# Transmission-line intercept with a modified sheet resistance under the contact

A plot of total resistance against contact gap extrapolates to zero at a negative gap $L=-X$. With sheet resistance $R_{sk}$ under the contacts and $R_s$ between them,

$$X=2\,\frac{R_{sk}}{R_s}\,L_{Tk}\coth\frac{d}{L_{Tk}},\qquad L_{Tk}=\sqrt{\frac{\rho_c}{R_{sk}}}.$$

Here $d$ is the contact length along the current and $\rho_c$ the specific contact resistivity. This page derives $X$, its limits and its crossovers, and evaluates them for a model of NiSi on a shallow n+ silicon layer.

## Model and derivation

Two identical ohmic contacts of width $W$ are separated by a gap $L$. The premises are:

- The silicide is an equipotential, and current enters it through its bottom face alone.
- The potential in the silicon is uniform over the layer thickness and the width.
- No current crosses the junction below the n+ layer.
- Lead resistance is excluded, and $\rho_c$, $R_s$, $R_{sk}$ and $d$ are the same for every gap.

Let $x$ run from the contact edge at the gap ($x=0$) to the far edge ($x=d$). Let $V(x)$ be the silicon potential relative to the silicide, and $I(x)$ the current in the silicon, positive along $x$. Ohm's law and current conservation give

$$\frac{dV}{dx}=-\frac{R_{sk}}{W}I,\qquad \frac{dI}{dx}=-\frac{W}{\rho_c}V,$$

so $V''=V/L_{Tk}^2$. No current leaves at the far edge, $I(d)=0$, hence

$$V(x)=V(0)\,\frac{\cosh[(d-x)/L_{Tk}]}{\cosh(d/L_{Tk})},\qquad R_c=\frac{V(0)}{I(0)}=\frac{R_{sk}L_{Tk}}{W}\coth\frac{d}{L_{Tk}}.$$

The second contact has the same resistance by symmetry. The total is $R_T=R_sL/W+2R_c$, which vanishes at $L=-2R_cW/R_s=-X$.

## Dimensional analysis

The width cancels from $X$. Five quantities remain, $X,\rho_c,R_s,R_{sk},d$, built from two independent dimensions, resistance and length. They form three dimensionless groups. With

$$L_T=\sqrt{\rho_c/R_s},\qquad k=R_{sk}/R_s,\qquad \delta=d/L_T,$$

the result reads

$$\frac{X}{2L_T}=\sqrt{k}\,\coth(\delta\sqrt{k}).$$

The variable that decides the regime is $u=d/L_{Tk}=\delta\sqrt{k}$, and $X=2kd\,\coth(u)/u$.

## Short and long contacts

**Short contact, $u\ll1$.** Expanding numerator and denominator of $\coth u=\cosh u/\sinh u$,

$$\coth u=\frac{1+u^2/2+\dots}{u\,(1+u^2/6+\dots)}=\frac1u\left(1+\frac{u^2}{3}+O(u^4)\right),$$

$$X\simeq\frac{2\rho_c}{R_sd}+\frac{2}{3}\,\frac{R_{sk}}{R_s}\,d.$$

The leading term does not contain $R_{sk}$. The correction does not contain $\rho_c$.

**Long contact, $u\gg1$.** From $\coth u=1+2e^{-2u}/(1-e^{-2u})$,

$$X\simeq\frac{2\sqrt{\rho_cR_{sk}}}{R_s}\left(1+2e^{-2d/L_{Tk}}\right).$$

The leading term does not contain $d$. It equals $2L_T\sqrt{k}$, which reduces to $2L_T$ for $k=1$.

## Regimes of each parameter

Local exponents follow by differentiating $\ln X$ with the other parameters fixed. Let $q(u)=u/\sinh 2u$, which falls from $1/2$ at $u\to0$ to $0$ at $u\to\infty$.

| Parameter | Local exponent of $X$ | Small parameter | Large parameter | Crossover $u=1$ |
|---|---|---|---|---|
| $d$ | $-2q$ | $d^{-1}$ | constant | $\sqrt{\rho_c/R_{sk}}$ |
| $\rho_c$ | $1/2+q$ | $\rho_c^{1/2}$ | $\rho_c$ | $R_{sk}d^2$ |
| $R_{sk}$ | $1/2-q$ | constant | $R_{sk}^{1/2}$ | $\rho_c/d^2$ |
| $R_s$ | $-1$ | $R_s^{-1}$ | $R_s^{-1}$ | none |

Small $d$, large $\rho_c$ and small $R_{sk}$ all mean a short contact, so the short-contact correction applies to them. The opposite ends take the long-contact correction. The dependence on $R_s$ is a pure power and has no correction.

The two leading forms are equal at $u=1$, where $X$ is larger than either by the factor $\coth 1=$ 1.31. The exponent of $\rho_c$ is halfway between its limits, at $3/4$, when $\sinh 2u=4u$, that is at $u=$ 1.09.

## When is the intercept $2L_T$?

For $k\ge1$, both $\sqrt{k}\ge1$ and $\coth u>1$, so $X>2L_T$ at any finite $d$.

For $k<1$, note that $X$ rises with $k$, because $1/2-q>0$. As $k$ goes from 0 to 1, $X/(2L_T)$ rises from $1/\delta$ to $\coth\delta$. If $\delta>1$, it passes through 1 at one value of $k$. An intercept of $2L_T$ therefore does not prove that $R_{sk}=R_s$.

Setting $X=2L_T$ in the analysis gives an apparent resistivity

$$\rho_{app}=R_s\left(\frac X2\right)^2=\rho_c\,k\coth^2u.$$

## Silicide that consumes the junction

Take an n+ layer of thickness $t_j$ with uniform conductivity. The silicide consumes a depth $t_c=ft_j$, and $\rho_c$ is held fixed. Sheet resistance is inversely proportional to thickness, so

$$k=\frac{t_j}{t_j-t_c}=\frac1{1-f}.$$

**Little consumption, $f\ll1$.** Since $d\ln k/df=1$ at $f=0$, the exponent of $R_{sk}$ gives

$$X\simeq2L_T\coth\delta\left[1+f\left(\frac12-\frac{\delta}{\sinh2\delta}\right)\right].$$

**Nearly complete consumption, $f\to1$.** Here $u\to\infty$, and

$$X\simeq\frac{2L_T}{\sqrt{1-f}}\left(1+2e^{-2\delta/\sqrt{1-f}}\right).$$

The crossover $u=1$ lies at $f=1-\delta^2$ if $\delta<1$. For $\delta\ge1$ the contact has $u\ge1$ at every $f$.

## Numbers for the NiSi model

The assumed parameters are $t_j=$ 60 nm, $t_c=$ 36 nm, $R_s=$ 100 Ω per square and $\rho_c=$ 4 × 10⁻⁸ Ω cm². The results below belong to this model.

They give $k=$ 2.50, $R_{sk}=$ 250 Ω per square, $L_T=$ 200 nm and $L_{Tk}=$ 126 nm. The last value is also the crossover contact length. The table compares $X$ with the two corrected limits.

| $d$ (nm) | $u$ | $X$ (nm) | Short form (nm) | Long form (nm) | $X/(2L_T)$ |
|---|---|---|---|---|---|
| 50 | 0.395 | 1680 | 1680 | 1210 | 4.21 |
| 100 | 0.791 | 960 | 967 | 893 | 2.40 |
| 200 | 1.58 | 688 | 733 | 686 | 1.72 |
| 500 | 3.95 | 633 | 993 | 633 | 1.58 |

The short form is the closer one in the first two rows, the long form in the last two.

The comparison of $X$ with its two corrected limits is plotted against $d$, with $R_s=$ 100 Ω per square, $R_{sk}=$ 250 Ω per square and $\rho_c=$ 4 × 10⁻⁸ Ω cm² held fixed. The short form follows $X$ at small $d$ and rises away from it at large $d$, while the long form starts too low and merges with $X$ at large $d$. Near the crossover $d=L_{Tk}=$ 126 nm both forms lie close to the full result.

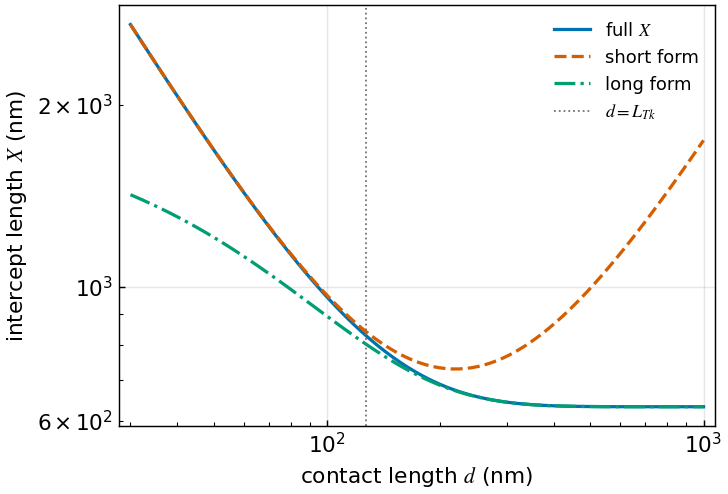

For $d=$ 100 nm, the other crossovers are:

- $\rho_c=$ 2.50 × 10⁻⁸ Ω cm² at the model's $R_{sk}$;
- $R_{sk}=$ 400 Ω per square at the model's $\rho_c$, reached at a consumed depth of 45 nm.

For $d=$ 500 nm, consumption raises $X$ from 405 nm at $f=0$ to 633 nm. The apparent resistivity is then 2.50 times $\rho_c$.

## Separating $\rho_c$ from $R_{sk}$

In the long limit, $X$ and $R_s$ fix the product $\rho_cR_{sk}=(XR_s/2)^2$, not its factors. A second set of contacts with length $2d$ and the same material parameters separates them. The double-argument formula for $\coth$ gives

$$r=\frac{X(2d)}{X(d)}=\frac{1+\tanh^2u}{2},\qquad \tanh u=\sqrt{2r-1}.$$

Then

$$R_{sk}=R_s\,\frac{X(d)\,u\tanh u}{2d},\qquad \rho_c=\frac{R_{sk}d^2}{u^2}.$$

The rows for 100 nm and 200 nm have $r=$ 0.717. They return $R_{sk}=$ 250 Ω per square and $\rho_c=$ 4.00 × 10⁻⁸ Ω cm², the inputs of the model. As $u\to\infty$, $r\to1$ and $dr/du=\tanh u\,\mathrm{sech}^2u\to0$, so the ratio loses its sensitivity to $u$. The shorter length should therefore not be many times $L_{Tk}$.